**Does the chloride reaction leave its own feed gas unchanged?**

I take MO + 2HCl = MCl₂(g) + H₂O with ideal gases, pure MO in excess and MCl₂ as the sole metal-bearing vapour. Then

$$K=\frac{p_{\mathrm{MCl_2}}\,p_{\mathrm{H_2O}}}{p_{\mathrm{HCl}}^2}.$$

Here $h$ is the HCl fraction of the feed and $P$ the total pressure. In dry oxygen, the Deacon reaction 4HCl + O₂ = 2H₂O + 2Cl₂ converts a fraction $a$ of the HCl. To leading order in $h$ this leaves $p_{\mathrm{HCl}}=(1-a)hP$ and $p_{\mathrm{H_2O}}=ahP/2$, so

$$p_{\mathrm{MCl_2}}=\frac{2K(1-a)^2hP}{a},$$

linear in $h$ at fixed $a$. For a feed with steam pressure $w$ and no Deacon conversion,

$$p_0=\frac{K(hP)^2}{w},$$

quadratic in $h$ at fixed $w$.

**Where the assumption enters**

Both lines insert HCl and water pressures that ignore the chloride reaction itself. Yet each MCl₂ formed removes two HCl and adds one H₂O. I now put that back. The reaction has two gas molecules on each side, so it does not change $P$.

**Steam feed**

With $p$ the true chloride pressure,

$$p\,(w+p)=K(hP-2p)^2.$$

I set $y=p/(hP)$ and $u=hP/w$:

$$y(1+uy)=Ku(1-2y)^2.$$

On $0\le y\le 1/2$ the left side rises and the right side falls, so there is one physical root:

$$y=\frac{2Ku}{1+4Ku+\sqrt{1+4Ku(2+u)}}.$$

To expand for small $u$ at fixed $K$, I insert $y=Ku+bu^2$. The $u^2$ terms give $b=-4K^2$, hence

$$p=p_0\left[1-4Ku+O(u^2)\right].$$

The first correction comes from HCl depletion: two HCl are lost per chloride, and the HCl pressure is squared. The added water enters at relative order $u^2$. At fixed $w$ the local power of $h$ becomes

$$\frac{d\ln p}{d\ln h}=2-4Ku+O(u^2),$$

so the first correction bends the quadratic law downwards.

**Size for the iron(II) oxide model residue**

I take 1000 °C, 1 percent HCl with steam as the balance, and $P$ = 100 kPa. For $K$ I use an assumed value of 0.5 at this temperature, so the numbers belong to the model.

| Quantity | Value |
|---|---|
| $u$ | 0.0101 |
| uncorrected $p_0$ | 5.05 Pa |
| first correction, $-4Ku$ | −2.02 percent |
| $p$ with first correction | 4.948 Pa |
| $p$ from the full root | 4.951 Pa |
| full change from $p_0$ | −1.98 percent |
| power of $h$, first order | 1.98 |

**Dry feed, same test**

With $x=p/(hP)$ and $a$ still the fraction of feed HCl converted to Cl₂,

$$x\left(\frac a2+x\right)=K(1-a-2x)^2.$$

No $h$ appears, so $p$ stays linear in $h$ at fixed $a$. What changes is the prefactor. For small $K$ at fixed $a$, its first relative correction is

$$-\frac{4K(1-a^2)}{a^2}.$$

Diluting the HCl therefore removes the error in steam, where $u\to0$, but leaves it unchanged in the dry feed. There I need $4K(1-a^2)/a^2$ to be much less than 1 before I can use the simple linear prefactor.

As the HCl is diluted, the steam curve climbs to 1, while the two dry-feed lines stay flat below it, the one for the smaller $a$ much lower. Plotted against $h$ is the chloride pressure from the full root divided by the simple law for the same feed, with $K$ = 0.5 throughout and $a$ held at 9/10 or 1/2 in the dry feed.

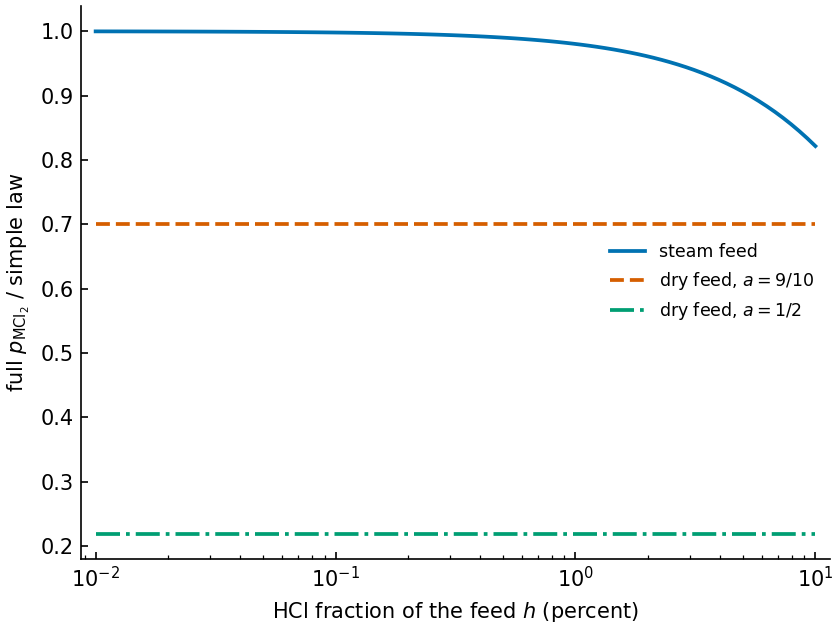

